# Aspect-ratio limit from ion-starved polymer breakthrough

A time-multiplexed etch alternates two steps. The first, of duration $t_d$, coats the trench floor with polymer. The second, of duration $t_e$, must remove this polymer by ion bombardment before it can etch silicon. As the trench deepens, fewer ions reach the floor, and breakthrough takes longer. Silicon etching stops at the depth where breakthrough takes the whole etch step.

## Premises and conventions

The trench is long, with a mask opening of width $w$. Depth $z$ is measured from the plane of the opening, and the aspect ratio is $A=z/w$. The angle $\theta$ is an ion's angle from the vertical, projected onto the plane perpendicular to the trench. Angles are in radians.

1. Ions arrive uniformly across the opening and travel in straight lines. Those that hit a sidewall are lost.
2. During etching, the straight lines from the floor centre to both edges of the opening stay clear. Vertical sidewalls satisfy this condition.
3. The ion flux per unit horizontal area has the normalised angular distribution
$$g(\theta)=\frac{1}{N\sqrt{2\pi}\,\sigma}\,e^{-\theta^2/(2\sigma^2)},\qquad |\theta|<\frac{\pi}{2},\qquad N=\operatorname{erf}\!\left(\frac{\pi}{2\sqrt2\,\sigma}\right).$$
Here $\sigma$ is the standard deviation of the Gaussian before its truncation at $\pm\pi/2$.
4. Polymer grows on the floor at a thickness rate $D$ that does not depend on depth.
5. Polymer is removed at a rate proportional to the local ion flux. On an unshadowed horizontal surface this rate is $S_0$. The change of the flux across the polymer film of a single cycle is neglected.
6. Silicon is etched when the polymer above it is gone. Its etch rate then lies between two positive bounds, $R_{\min}$ and $R_{\max}$.
7. The floor starts free of polymer, and all process settings stay constant from cycle to cycle.

## Step 1: Ion flux at the floor centre

Consider the ions that share one direction. They form a uniform parallel beam. Moving down the trench shifts this beam sideways without spreading it, so its flux per unit horizontal area is unchanged wherever it is not blocked.

An ion that reaches the floor centre at angle $\theta$ crossed the opening plane at a distance $z|\tan\theta|$ from the centre line. It passed through the opening if this distance was at most $w/2$. The accepted angles are therefore $|\theta|\le\theta_a$, with
$$\tan\theta_a=\frac{w}{2z}=\frac{1}{2A}.$$

The fraction of the unshadowed ion flux that reaches the floor centre is
$$F(A)=\int_{-\theta_a}^{\theta_a}g(\theta)\,d\theta=\frac1N\operatorname{erf}\!\left(\frac{\theta_a}{\sqrt2\,\sigma}\right),\qquad \theta_a=\arctan\frac{1}{2A}.$$

The substitution $\theta=\sqrt2\,\sigma y$ turns the integral into the definition of the error function. As $A$ rises from zero to infinity, $\theta_a$ falls from $\pi/2$ to zero. Hence $F$ falls strictly from 1 to 0.

## Step 2: Polymer balance in one cycle

The deposition step leaves a thickness $Dt_d$ on a clean floor. The etch step removes it at the rate $S_0F(A)$. The silicon surface does not move while it is covered, so $A$ is constant during this removal. The breakthrough time is
$$t_b=\frac{Dt_d}{S_0F(A)}=\frac{q}{F(A)}\,t_e,\qquad q=\frac{Dt_d}{S_0t_e}.$$

The number $q$ is the fraction of the etch step needed for breakthrough on an unshadowed surface. Silicon is exposed for the remaining time
$$t_e-t_b=t_e\left[1-\frac{q}{F(A)}\right],$$
provided that this is positive. The condition for etching is therefore $F(A)>q$.

If $q\ge1$, no trench depth satisfies the condition. If $0<q<1$, the strict fall of $F$ from 1 to 0 gives exactly one aspect ratio $A^*$ with $F(A^*)=q$. Etching proceeds below it and stops at or above it.

## Step 3: Why the etch ends there

Below $A^*$, each cycle deepens the trench by at least $R_{\min}t_e[1-q/F(A)]$. There are two possibilities.

- **The trench stays below $A^*$ in every cycle.** The depths then form an increasing, bounded sequence, so their increments tend to zero. This forces $F\to q$, and the aspect ratio converges to $A^*$.
- **One cycle reaches or passes $A^*$.** The overshoot in depth is at most that cycle's increment, which is no larger than $R_{\max}t_e[1-q/F(A)]$, with $A$ taken at the start of the cycle. In the next cycle $t_b\ge t_e$, so no silicon is etched.

After the stop, each cycle changes the polymer thickness by $Dt_d-S_0Ft_e=S_0t_e(q-F)$, with $F$ taken at the polymer surface. This change is positive while the surface lies deeper than $A^*w$, and zero at that depth. Accumulating polymer thus raises the surface no further than the depth where $F=q$. The polymer never shrinks on the way, so further identical cycles do not reopen the floor.

## Step 4: Solving for the limit

Setting $F(A^*)=q$ gives
$$\operatorname{erf}\!\left(\frac{\theta^*}{\sqrt2\,\sigma}\right)=qN,\qquad \theta^*=\sqrt2\,\sigma\,\operatorname{erf}^{-1}(qN),\qquad A^*=\frac{1}{2\tan\theta^*}.$$

Now let $\sigma$ be small at fixed $q$. The normalisation satisfies
$$1-N=\operatorname{erfc}\!\left(\frac{\pi}{2\sqrt2\,\sigma}\right)\le e^{-\pi^2/(8\sigma^2)},$$
which vanishes faster than any power of $\sigma$. The acceptance angle $\theta^*$ also tends to zero, and
$$\frac{1}{2\tan\theta^*}=\frac{1}{2\theta^*}-\frac{\theta^*}{6}+\dots$$

Keeping the leading term and setting $N=1$ gives the small-angle limit:
$$\boxed{A^*\simeq\frac{1}{2\sqrt2\,\sigma\,\operatorname{erf}^{-1}(q)}},\qquad 0<q<1.$$

Three consequences follow.

- The limiting depth $z^*=A^*w$ is proportional to the opening width at fixed $\sigma$ and $q$.
- Halving $\sigma$ doubles $A^*$.
- Halving $q$ more than doubles $A^*$. The error function is strictly concave for positive arguments, so its inverse is strictly convex and starts at zero. Therefore $\operatorname{erf}^{-1}(q/2)<\tfrac12\operatorname{erf}^{-1}(q)$.

The limiting aspect ratio $A^*$ from the small-angle formula is plotted on a logarithmic axis against $q$, with $\sigma$ held at 0.02, 0.04 and 0.08 rad. Each curve falls as $q$ rises, and halving $\sigma$ shifts the curve upwards by the same distance at every $q$.

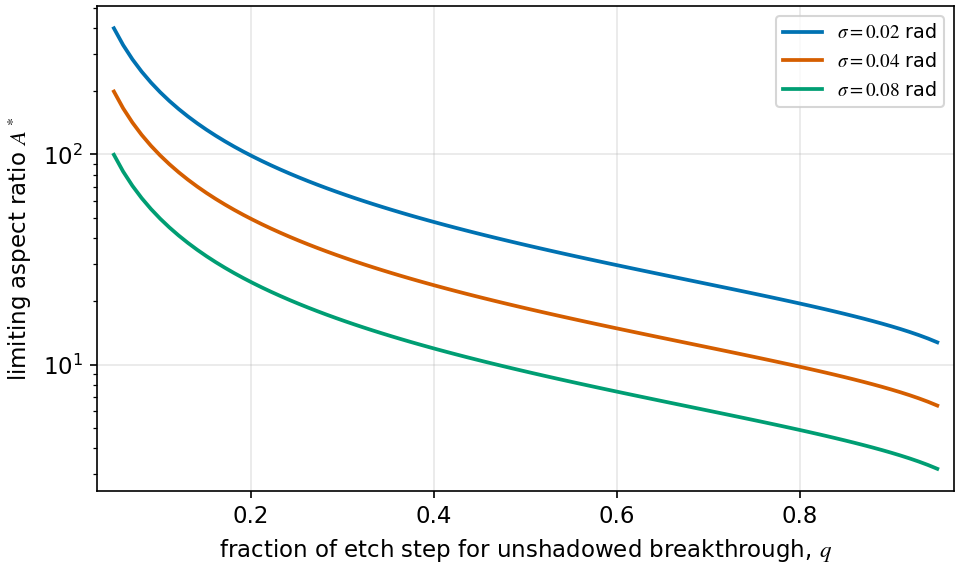

## Step 5: The floor away from the centre

Let a floor point lie at a distance $\xi w$ from the centre line, with $|\xi|\le1/2$, and let it see both edges of the opening. Its two acceptance angles differ, and the same integration gives
$$F(\xi,A)=\frac{1}{2N}\left[\operatorname{erf}\!\left(\frac{\arctan\frac{1/2-\xi}{A}}{\sqrt2\,\sigma}\right)+\operatorname{erf}\!\left(\frac{\arctan\frac{1/2+\xi}{A}}{\sqrt2\,\sigma}\right)\right].$$

For positive arguments, both $\arctan$ and $\operatorname{erf}$ are increasing and concave, and so is their composition. Thus $F(\xi,A)$ is concave and even in $\xi$, with its maximum at $\xi=0$. At a given depth the centre is the last point to lose breakthrough, so $A^*$ also limits the deepest part of the trench.

The corners stop earlier, and the trench narrows towards the bottom. This narrowing is compatible with premise 2. Take a final cavity made of all points with $F(\xi,A)\ge q$. Move from any such point along the straight line to one edge of the opening. The acceptance angle towards that edge stays constant, while the other one grows. $F$ therefore rises, and the whole line lies inside the cavity. The narrowed walls do not block the view from the centre.

## Numerical illustration

Consider a model isolation trench with an opening of 3 µm, a mask of zero thickness, an ion spread $\sigma=$ 0.04 rad and $q=$ 0.5. The required inverse is $\operatorname{erf}^{-1}(q)=$ 0.4769, so the small-angle formula gives
$$A^*=\frac{1}{2\sqrt2\,\sigma\,\operatorname{erf}^{-1}(q)}=18.5.$$

The limiting depth is $z^*=A^*w=$ 55.6 µm. The acceptance angle at this depth is 0.0270 rad. The small-angle value of $A^*$ exceeds the one from the full expression by 0.024 %.

At half the limiting depth, the floor centre receives a fraction 0.822 of the unshadowed ion flux. Breakthrough there takes a fraction $q/F=$ 0.608 of the etch step, and the rest remains for silicon.

Solving $F(\xi,A)=q$ for $\xi$ gives the width $2\xi w$ of the floor strip that still opens. It is 2.98 µm at half the limiting depth and 1.85 µm at nine tenths of it. At the limit itself, the strip closes at the trench centre.